\section*{From a transmission reading to the X-ray refractive index}

A wafer transmits a known fraction of a hard X-ray beam, and the task is to find the imaginary part of its refractive index. The fields are written with the time factor $e^{-i\omega t}$, so a plane wave travelling along $+z$ in vacuum is $E_0e^{ikz}$ with $k=2\pi/\lambda$. In this convention the index is
\begin{equation}
n=1-\delta+i\beta ,\qquad \beta>0 \ \mbox{for an absorbing medium.}
\label{index}
\end{equation}
The intensity in the wafer follows the Beer--Lambert law $I(z)=I(0)e^{-\mu z}$. With $n_a$ atoms per volume and an absorption cross-section $\sigma_a$ per atom, $\mu=n_a\sigma_a$. Scattering out of the beam is left out of this photon balance.

The atomic response enters through the forward scattering amplitude
\begin{equation}
F(0)=-r_e\,(Z+f'-if''),\qquad r_e=\frac{e^2}{4\pi\varepsilon_0m_ec^2},
\label{amplitude}
\end{equation}
where $Z$ is the atomic number and $f'$ and $f''$ are real corrections. The minus sign states that a free electron radiates forward in antiphase to the incident field.

The example is a model of a silicon wafer under Cu K$\alpha$ radiation. It has $Z=14$, an assumed wavelength of 0.154 nm, an assumed density of 50 atoms per nm$^3$ and an assumed $f'=0.25$. The wafer is 100 $\mu$m thick, the beam enters at normal incidence, and the made-up reading is a transmitted fraction $T=0.25$. All results below belong to this model.

The reading fixes the attenuation coefficient:
\begin{equation}
\mu=\frac{1}{d}\ln\frac{1}{T},
\label{reading}
\end{equation}
which gives 139 cm$^{-1}$.

\section*{A wrong attempt}

\textbf{This attempt is wrong. Its values of $\beta$ and $f''$ must not be used.} They carry the subscript $w$.

Inside the wafer the wave is
\begin{equation}
E(z)=E_0e^{inkz}=E_0\,e^{i(1-\delta)kz}\,e^{-k\beta z}.
\label{field}
\end{equation}
The last factor describes the decay of the beam. Comparison with $e^{-\mu z}$ gives
\begin{equation}
\mu=k\beta_w\quad\mbox{(wrong)},\qquad
\beta_w=\frac{\mu\lambda}{2\pi}\quad\mbox{(wrong)}.
\label{wrongbeta}
\end{equation}
The relation $\beta=r_e\lambda^2n_af''/(2\pi)$, which is derived below as part of (\ref{deltabeta}), then leads to
\begin{equation}
f''_w=\frac{\sigma_a}{r_e\lambda}\quad\mbox{(wrong)}.
\label{wrongf}
\end{equation}
For the model wafer these formulas return $\beta_w=0.340$ ppm, with 1 ppm $=10^{-6}$, and $f''_w=0.639$.

\section*{The symptom}

The value $\beta_w$ was obtained from the transmission reading, so it has to reproduce that reading. The detector records intensity, which in a homogeneous medium is proportional to $|E|^2$. Inserting $\beta_w$ into (\ref{field}) and squaring gives
\begin{equation}
\frac{|E(d)|^2}{|E(0)|^2}=e^{-2k\beta_wd}=e^{-2\mu d}=T^2 .
\label{symptom}
\end{equation}
The computed fraction is 0.0625, while the reading is 0.25. The attempt contradicts its own input.

\section*{The faulty line}

The fault is the first relation in (\ref{wrongbeta}). It equates the decay rate $k\beta$ of the \emph{amplitude} with the decay rate $\mu$ of the \emph{intensity}. Squaring the modulus of (\ref{field}) doubles the exponent, so the correct line is
\begin{equation}
\mu=2k\beta=\frac{4\pi\beta}{\lambda},\qquad \beta=\frac{\mu\lambda}{4\pi}.
\label{mu}
\end{equation}

\section*{The mended derivation}

\subsection*{Step 1: add the waves from a thin slab}

Take a slab of thickness $t$ at $z=0$, thin enough for each atom to feel the incident wave. Replace its atoms by a uniform density $n_a$, and let the wafer be oriented away from every Bragg reflection. The observation point lies on the axis at a distance $z_0$ behind the slab.

A ring of radius $\rho$ and width $d\rho$ holds $n_at\,2\pi\rho\,d\rho$ atoms. Each of them is at a distance $r=\sqrt{\rho^2+z_0^2}$ from the observation point and contributes $E_0F(\theta)e^{ikr}/r$, where $\cos\theta=z_0/r$. Here $F(\theta)$ is the amplitude along the incident polarisation, averaged over the ring. Since $\rho\,d\rho=r\,dr$, the scattered field is
\begin{equation}
E_s=2\pi n_atE_0\int_{z_0}^{\infty}F(\theta)\,e^{ikr}\,dr .
\label{ring}
\end{equation}
A damping factor $e^{-\kappa r}$ with $\kappa\to0^+$ removes the contribution from infinity. For constant $F$ the integral is
\begin{equation}
\lim_{\kappa\to0^+}\int_{z_0}^{\infty}e^{(ik-\kappa)r}\,dr
=\lim_{\kappa\to0^+}\frac{e^{(ik-\kappa)z_0}}{\kappa-ik}
=\frac{i}{k}\,e^{ikz_0}.
\label{integral}
\end{equation}
When $F$ is a smooth function of $z_0/r$, integration by parts gives the same endpoint term with $F=F(0)$. The remainder is smaller by a factor of order $1/(kz_0)$ and vanishes for a distant observation point. The total field behind the slab is therefore
\begin{equation}
E_0e^{ikz_0}+E_s=E_0e^{ikz_0}\left[1+i\lambda n_atF(0)\right].
\label{slab}
\end{equation}

\subsection*{Step 2: read off the index}

Divide the wafer of thickness $d$ into $N$ slabs with $t=d/N$. Waves scattered backwards and then forwards again are of second order in $n_aF$ and are dropped. The forward wave is multiplied by the bracket of (\ref{slab}) at each slab, so
\begin{equation}
\lim_{N\to\infty}\left[1+\frac{i\lambda n_adF(0)}{N}\right]^N
=e^{i\lambda n_adF(0)} .
\label{stack}
\end{equation}
A medium of index $n$ multiplies the vacuum wave by $e^{i(n-1)kd}$. Reflection losses at its two faces are of second order in $n-1$ and are dropped as well. Equality for every $d$ requires
\begin{equation}
n-1=\frac{\lambda n_aF(0)}{k}=\frac{\lambda^2n_a}{2\pi}F(0).
\label{nminusone}
\end{equation}
With (\ref{index}) and (\ref{amplitude}), the real and imaginary parts are
\begin{equation}
\delta=\frac{r_e\lambda^2n_a}{2\pi}(Z+f'),\qquad
\beta=\frac{r_e\lambda^2n_a}{2\pi}f'' .
\label{deltabeta}
\end{equation}

\subsection*{Step 3: count the photons}

The intensity behind one thin slab follows from the squared modulus of the bracket in (\ref{slab}):
\begin{equation}
\left|1+i\lambda n_atF(0)\right|^2
=1-2\lambda n_at\,\mathrm{Im}\,F(0)+O(t^2).
\label{balance}
\end{equation}
Atoms that remove photons independently, each with a total cross-section $\sigma_{\rm tot}$, leave the fraction $1-n_a\sigma_{\rm tot}t$ to first order in $t$. Equating the linear terms yields the optical theorem
\begin{equation}
\sigma_{\rm tot}=2\lambda\,\mathrm{Im}\,F(0)=\frac{4\pi}{k}\,\mathrm{Im}\,F(0).
\label{theorem}
\end{equation}
The factor 2 comes from the cross term between the incident and the scattered wave. It is the same factor 2 that the wrong attempt lost.

In the photon balance of this model $\sigma_{\rm tot}=\sigma_a$. Since $\mathrm{Im}\,F(0)=r_ef''$,
\begin{equation}
f''=\frac{\sigma_a}{2r_e\lambda}.
\label{fsecond}
\end{equation}
Substituting (\ref{fsecond}) into (\ref{deltabeta}) gives $\beta=n_a\sigma_a\lambda/(4\pi)=\mu\lambda/(4\pi)$, in agreement with (\ref{mu}). The wave picture and the photon count now lead to the same $\beta$.

For the model wafer $\beta=0.170$ ppm and $f''=0.319$. The transmitted fraction computed from this $\beta$ is 0.250, which returns the reading.

\subsection*{Step 4: find the critical angle}

Let the beam now strike the flat wafer surface from vacuum at a grazing angle $\theta$, measured from the surface. With $\beta$ set to zero, Snell's law reads $\cos\theta=(1-\delta)\cos\theta'$. The refracted beam runs along the surface, $\theta'=0$, at $\cos\theta_c=1-\delta$. To lowest order in $\delta$ this means
\begin{equation}
\theta_c=\sqrt{2\delta}.
\label{critical}
\end{equation}
The model has $\delta=7.58$ ppm and $\theta_c=0.223^\circ$. Because $f'$ is an independent assumed parameter here, the slip changes neither value.

\section*{The size of the error}

Equations (\ref{wrongbeta}) and (\ref{wrongf}) make both $\beta$ and $f''$ too large by a factor of 2. The error also reaches the reflectivity at the critical angle. Consider a sharp surface, a wafer treated as a half-space, and an electric field perpendicular to the plane of incidence. The normal wave numbers outside and inside are $k\sin\theta$ and $k\sqrt{n^2-\cos^2\theta}$. To first order in $\delta$ and $\beta$ they become $k\sqrt{2\delta}$ and $k\sqrt{2i\beta}$ at $\theta_c$. Fresnel's formula then gives
\begin{equation}
R_c=\left|\frac{\sqrt{\delta}-\sqrt{i\beta}}{\sqrt{\delta}+\sqrt{i\beta}}\right|^2
=\frac{1+b-\sqrt{2b}}{1+b+\sqrt{2b}},\qquad b=\frac{\beta}{\delta}.
\label{reflect}
\end{equation}
The square root $\sqrt{i\beta}=(1+i)\sqrt{\beta/2}$ has a positive imaginary part, so the wave decays into the wafer.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & With the slip (wrong) & Mended \\
\hline
$\beta$ (ppm) & 0.340 & 0.170 \\
$f''$ & 0.639 & 0.319 \\
Transmitted fraction $e^{-2k\beta d}$ & 0.0625 & 0.250 \\
Reflectivity $R_c$ & 0.554 & 0.657 \\
\hline
\end{tabular}
\end{center}

The doubled $\beta$ lowers the calculated reflectivity at $\theta_c$ by 0.102, although the critical angle itself stays in place.

Fresnel's formula, evaluated at $\theta_c$ in (\ref{reflect}), is plotted here against the grazing angle $\theta$ for the same surface and polarisation, with $\delta=7.58$ ppm held fixed. The two curves use the mended $\beta=0.170$ ppm and the wrong $\beta_w=0.340$ ppm. Both fall steeply around the same $\theta_c$, and the doubled value lowers the reflectivity most visibly near that angle.

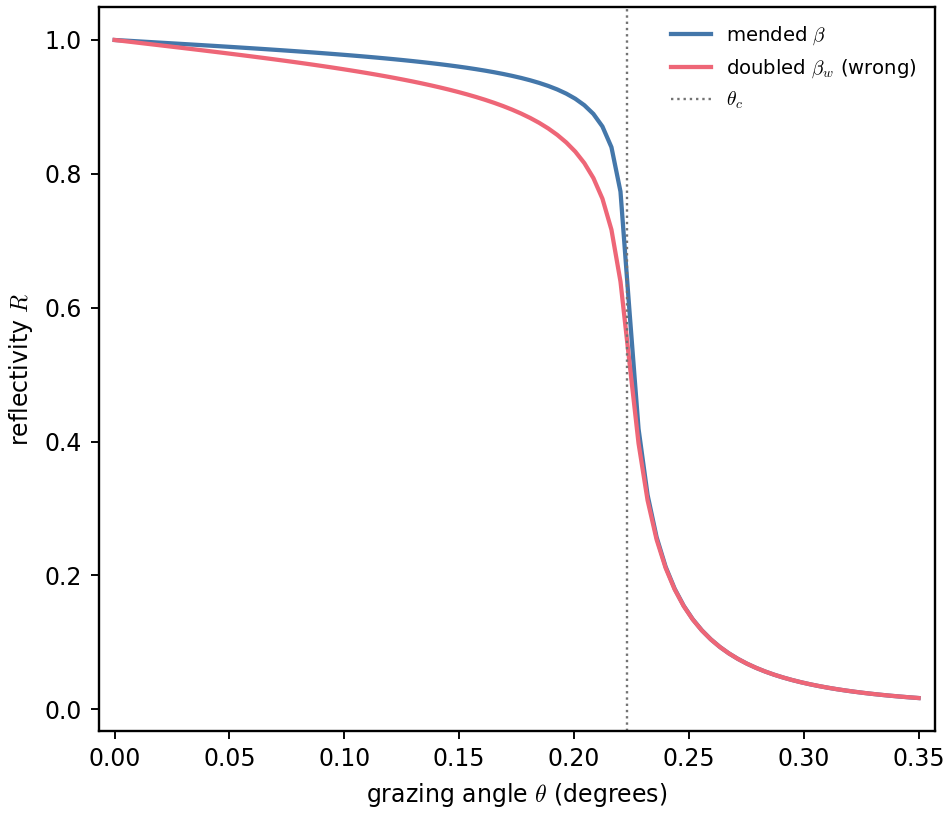

The slip can also run in the opposite direction. Suppose the correct $\beta$ is known and the attenuation is calculated as $k\beta$. The resulting coefficient is half of $\mu$, and the predicted transmitted fraction is $\sqrt{T}=0.500$ instead of 0.25. The predicted $1/e$ depth of the intensity is 144 $\mu$m, whereas the correct depth is $1/\mu=72.1$ $\mu$m. The larger length is the depth at which the field amplitude has fallen to $1/e$. At that depth the intensity has fallen to $1/e^2$.